Dear colleague,

Your silicon film between two oxides has two competing effects on its conduction valleys. Confinement along the film normal raises the $\Delta_2$ pair less than the $\Delta_4$ quartet, and in-plane compression lowers the quartet relative to the pair. The problem is to infer the masses and the deformation potential from level splittings, and from them the thickness $L_c$ at which the two ground levels cross.

\textbf{Data.} The readings below are made for this exercise and rounded as data are. Five (001) films of thickness $L_i$ share the same compressive cooling strain of magnitude $|\varepsilon|=0.02$ percent. For each film, $D_i$ is the ground level of $\Delta_4$ minus the ground level of $\Delta_2$, with its sign.

\begin{center}
\begin{tabular}{lccccc}
$L_i$ (nm) & $10$ & $13$ & $18$ & $25$ & $35$ \\
$D_i$ (meV) & $12.6$ & $6.0$ & $1.7$ & $-0.6$ & $-2.0$
\end{tabular}
\end{center}

In the first film, the second $\Delta_2$ subband lies $G=12.3$ meV above the first. Each energy reading has an independent error of zero mean and standard deviation $\sigma=0.1$ meV, rounding included. The strain magnitude has a relative standard error $u_\varepsilon=5$ percent. The thickness gauge has one scale error, common to all films, with relative standard deviation $u_L=1$ percent. These two errors are independent of each other and of the energy readings.

Wanted are the longitudinal mass $m_l$, the transverse mass $m_t$, the shear deformation potential $\Xi_u$ and $L_c$, each with its standard error.

\textbf{Model.} I take $z$ along the film normal and count tensile strain as positive. The oxides are hard walls, the potential inside the film is flat, and each valley has a parabolic band. Coupling between valleys and interaction between electrons are left out. All levels are taken at the bottom of the in-plane motion.

The $\Delta_2$ valleys lie on the $z$ axis, so their mass along $z$ is $m_l$. The $\Delta_4$ valleys lie on the $x$ and $y$ axes, so theirs is $m_t$. For a mass $m_\perp$ along $z$, the envelopes $\sqrt{2/L}\,\sin(\nu\pi z/L)$ vanish at both walls and have the energies
\begin{equation}
E_\nu=\frac{\nu^2\pi^2\hbar^2}{2m_\perp L^2},\qquad \nu=1,2,\dots
\label{eq:box}
\end{equation}

For the strain, $\varepsilon_{xx}=\varepsilon_{yy}=-|\varepsilon|$, without shear. The film is free to relax along $z$, so the normal stress vanishes:
\begin{equation}
C_{11}\varepsilon_{zz}-2C_{12}|\varepsilon|=0
\quad\Rightarrow\quad
\varepsilon_{zz}=\frac{2C_{12}}{C_{11}}|\varepsilon| .
\label{eq:poisson}
\end{equation}
A valley on axis $i$ shifts by $\Xi_d\,\mathrm{tr}\,\varepsilon+\Xi_u\varepsilon_{ii}$. The $\Xi_d$ term is common to all six valleys and drops out of the splitting. The strain part of $D$ is therefore
\begin{equation}
\Xi_u(\varepsilon_{xx}-\varepsilon_{zz})=-\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)|\varepsilon| .
\label{eq:strain}
\end{equation}

With $\kappa=\pi^2\hbar^2/(2m_e)$, where $m_e$ is the free-electron mass, the splitting becomes
\begin{equation}
D(L)=\frac{A}{L^2}-B,\qquad
A=\kappa\left(\frac{m_e}{m_t}-\frac{m_e}{m_l}\right),\qquad
B=\Xi_u\left(1+\frac{2C_{12}}{C_{11}}\right)|\varepsilon| .
\label{eq:D}
\end{equation}
For positive $A$ and $B$, $D$ falls with $L$ and has one zero, at $L_c=\sqrt{A/B}$. Written out,
\begin{equation}
L_c=\pi\hbar\,\sqrt{\frac{1/m_t-1/m_l}{2\,\Xi_u\,(1+2C_{12}/C_{11})\,|\varepsilon|}} .
\label{eq:Lc}
\end{equation}
Thinner films have $\Delta_2$ lowest, and thicker films have $\Delta_4$ lowest.

\textbf{Inversion.} In the variable $x_i=1/L_i^2$ the model is a straight line. With $n=5$, the means $\bar x$ and $\bar D$, and $S=\sum_i(x_i-\bar x)^2$, least squares gives
\begin{equation}
A=\frac{1}{S}\sum_i(x_i-\bar x)D_i,\qquad B=A\bar x-\bar D .
\label{eq:fit}
\end{equation}
Your readings have $\bar x=0.00428$ nm$^{-2}$ and $\sqrt S=0.00748$ nm$^{-2}$, which leads to
\begin{equation}
A=1577\ \mathrm{meV\,nm^2},\qquad B=3.22\ \mathrm{meV}.
\end{equation}

The residuals $D_i-(Ax_i-B)$ are, in order, $0.04$, $-0.12$, $0.05$, $0.09$ and $-0.07$ meV. Their squares, divided by $\sigma^2$, add up to $\chi^2=3.15$. Two fitted parameters leave three degrees of freedom. For Gaussian errors $\chi^2$ then has mean 3 and standard deviation $\sqrt6$, and the value found lies within one standard deviation of the mean. The readings give no ground to reject the straight line.

The slope fixes the difference of the inverse masses. With $\kappa=376.0$ meV\,nm$^2$,
\begin{equation}
M\equiv\frac{m_e}{m_t}-\frac{m_e}{m_l}=\frac{A}{\kappa}=4.19.
\end{equation}
To separate the masses, use the subband spacing. Strain shifts both $\Delta_2$ subbands equally, so Eq.~\eqref{eq:box} gives $G=3\kappa m_e/(m_lL_1^2)$ and
\begin{equation}
q\equiv\frac{m_e}{m_l}=\frac{GL_1^2}{3\kappa}=1.09,\qquad
p\equiv\frac{m_e}{m_t}=M+q=5.28.
\label{eq:pq}
\end{equation}

The intercept gives the deformation potential. For the elastic constants I take the compiled values of Oses (2018), $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa. Their temperature is not stated, and I use them for the cold film without an error of their own. Then $1+2C_{12}/C_{11}=1.77$, and
\begin{equation}
\Xi_u=\frac{B}{(1+2C_{12}/C_{11})|\varepsilon|}=9.08\ \mathrm{eV}.
\label{eq:Xi}
\end{equation}
Inserted into Eq.~\eqref{eq:Lc}, these parameters give $L_c=22.1$ nm, between your third and fourth films.

The plot below shows your five readings and the fitted $D(L)$ at the common strain magnitude of 0.02 percent. The curve falls steeply for the thin films and flattens for the thick ones. It passes through zero at $L_c$, with $\Delta_2$ lowest to the left and $\Delta_4$ lowest to the right.

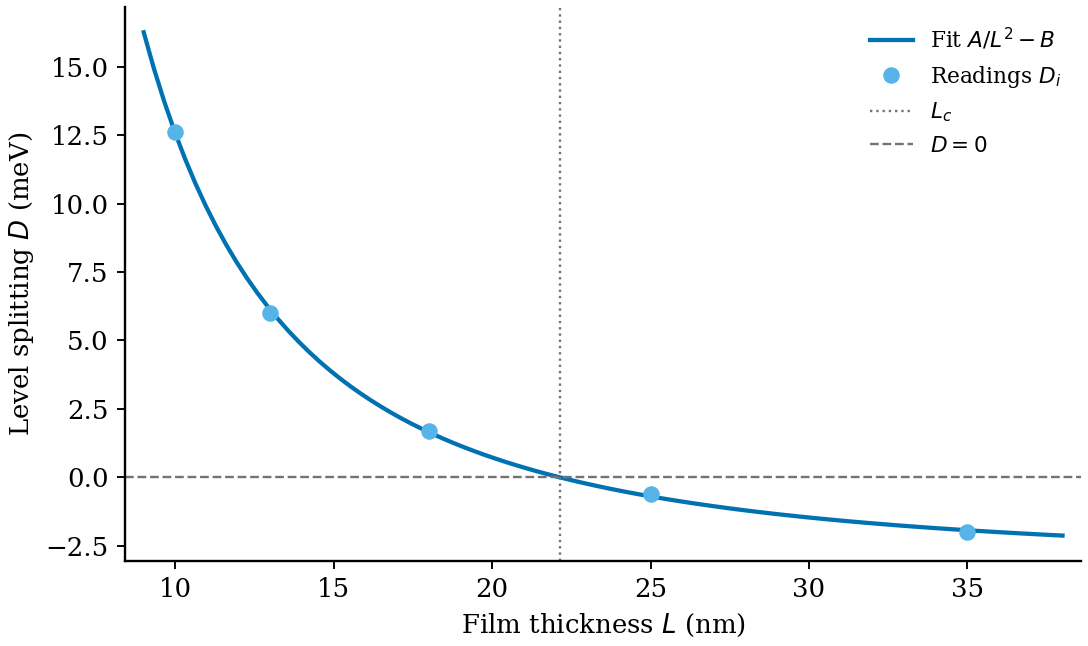

\textbf{Errors of the line.} Let $\delta_i$ be the error of $D_i$. From Eq.~\eqref{eq:fit},
\begin{equation}
\delta A=\frac1S\sum_i(x_i-\bar x)\delta_i,\qquad
\delta\bar D=\frac1n\sum_i\delta_i,\qquad
\delta B=\bar x\,\delta A-\delta\bar D .
\end{equation}
Since $\sum_i(x_i-\bar x)=0$, $\delta A$ and $\delta\bar D$ are uncorrelated. Hence
\begin{equation}
\sigma_A^2=\frac{\sigma^2}{S},\qquad
\sigma_B^2=\sigma^2\left(\frac1n+\frac{\bar x^2}{S}\right),\qquad
\mathrm{cov}(A,B)=\frac{\sigma^2\bar x}{S}.
\label{eq:cov}
\end{equation}
The values are $\sigma_A=13$ meV\,nm$^2$ and $\sigma_B=0.073$ meV. The covariance is positive: a slope that comes out too steep tends to bring an intercept magnitude $B$ that is too large.

This matters for $L_c$, which depends on the ratio $A/B$. Put $x_c=1/L_c^2=B/A=\bar x-\bar D/A$. To first order,
\begin{equation}
\delta x_c=\frac{-\delta\bar D+(\bar x-x_c)\,\delta A}{A},\qquad
\delta L_c=-\frac{L_c^3}{2}\,\delta x_c .
\end{equation}
With $L_c^2=A/B$, the energy readings alone contribute
\begin{equation}
\sigma_{L}^{\mathrm{fit}}=\frac{\sigma L_c}{2B}\,
\sqrt{\frac1n+\frac{(\bar x-x_c)^2}{S}} .
\label{eq:sL}
\end{equation}
The prefactor is $0.344$ nm. It is the reading error divided by the magnitude of the slope $dD/dL=-2B/L_c$ at the crossing. The square root is $0.538$, so $\sigma_L^{\mathrm{fit}}=0.19$ nm. Leaving out the covariance would give the larger value $0.27$ nm.

\textbf{Errors of thickness and strain.} Let the true thicknesses be $(1+\eta)$ times the gauge readings. The fitted $B$ is then unchanged, while the true $A$ and $q$ are $(1+\eta)^2$ times the values inferred from the gauge. To first order $M$, $q$ and $p$ carry the relative error $2\eta$, the masses carry $-2\eta$, and $L_c$ carries $\eta$.

The strain error enters $\Xi_u$ through Eq.~\eqref{eq:Xi}. It does not enter $L_c$ for these films, because $L_c=\sqrt{A/B}$ contains fitted quantities alone. The same holds for the elastic constants.

The errors of $M$ and $q$ that come from the energy readings are independent, with $\sigma_M=\sigma_A/\kappa$ and $\sigma_q=q\sigma/G$. Adding independent contributions in quadrature gives
\begin{align}
\left(\frac{\sigma_{m_l}}{m_l}\right)^2&=\left(\frac{\sigma}{G}\right)^2+4u_L^2, &
\left(\frac{\sigma_{m_t}}{m_t}\right)^2&=\frac{\sigma_M^2+\sigma_q^2}{p^2}+4u_L^2,\\
\left(\frac{\sigma_{\Xi_u}}{\Xi_u}\right)^2&=\left(\frac{\sigma_B}{B}\right)^2+u_\varepsilon^2, &
\sigma_{L_c}^2&=\left(\sigma_L^{\mathrm{fit}}\right)^2+u_L^2L_c^2 .
\end{align}

\textbf{Result.} Within this model, your data yield

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error \\
$m_l/m_e$ & $0.917$ & $0.020$ \\
$m_t/m_e$ & $0.189$ & $0.004$ \\
$\Xi_u$ (eV) & $9.1$ & $0.5$ \\
$L_c$ (nm) & $22.1$ & $0.3$
\end{tabular}
\end{center}

The thickness scale is the largest contribution to the errors of both masses and of $L_c$. The strain is the largest contribution to the error of $\Xi_u$. A better thickness gauge therefore sharpens the crossing, while a better strain measurement sharpens the deformation potential and leaves $L_c$ as it is.

Equation~\eqref{eq:sL} also tells you how to choose the next five films. If their mean of $1/L^2$ equals $1/L_c^2$, the second term under the root vanishes. At the same $\sigma$, the contribution of the energy readings then falls to $\sigma L_c/(2B\sqrt5)=0.15$ nm. The thickness-scale contribution, $u_LL_c=0.22$ nm, stays.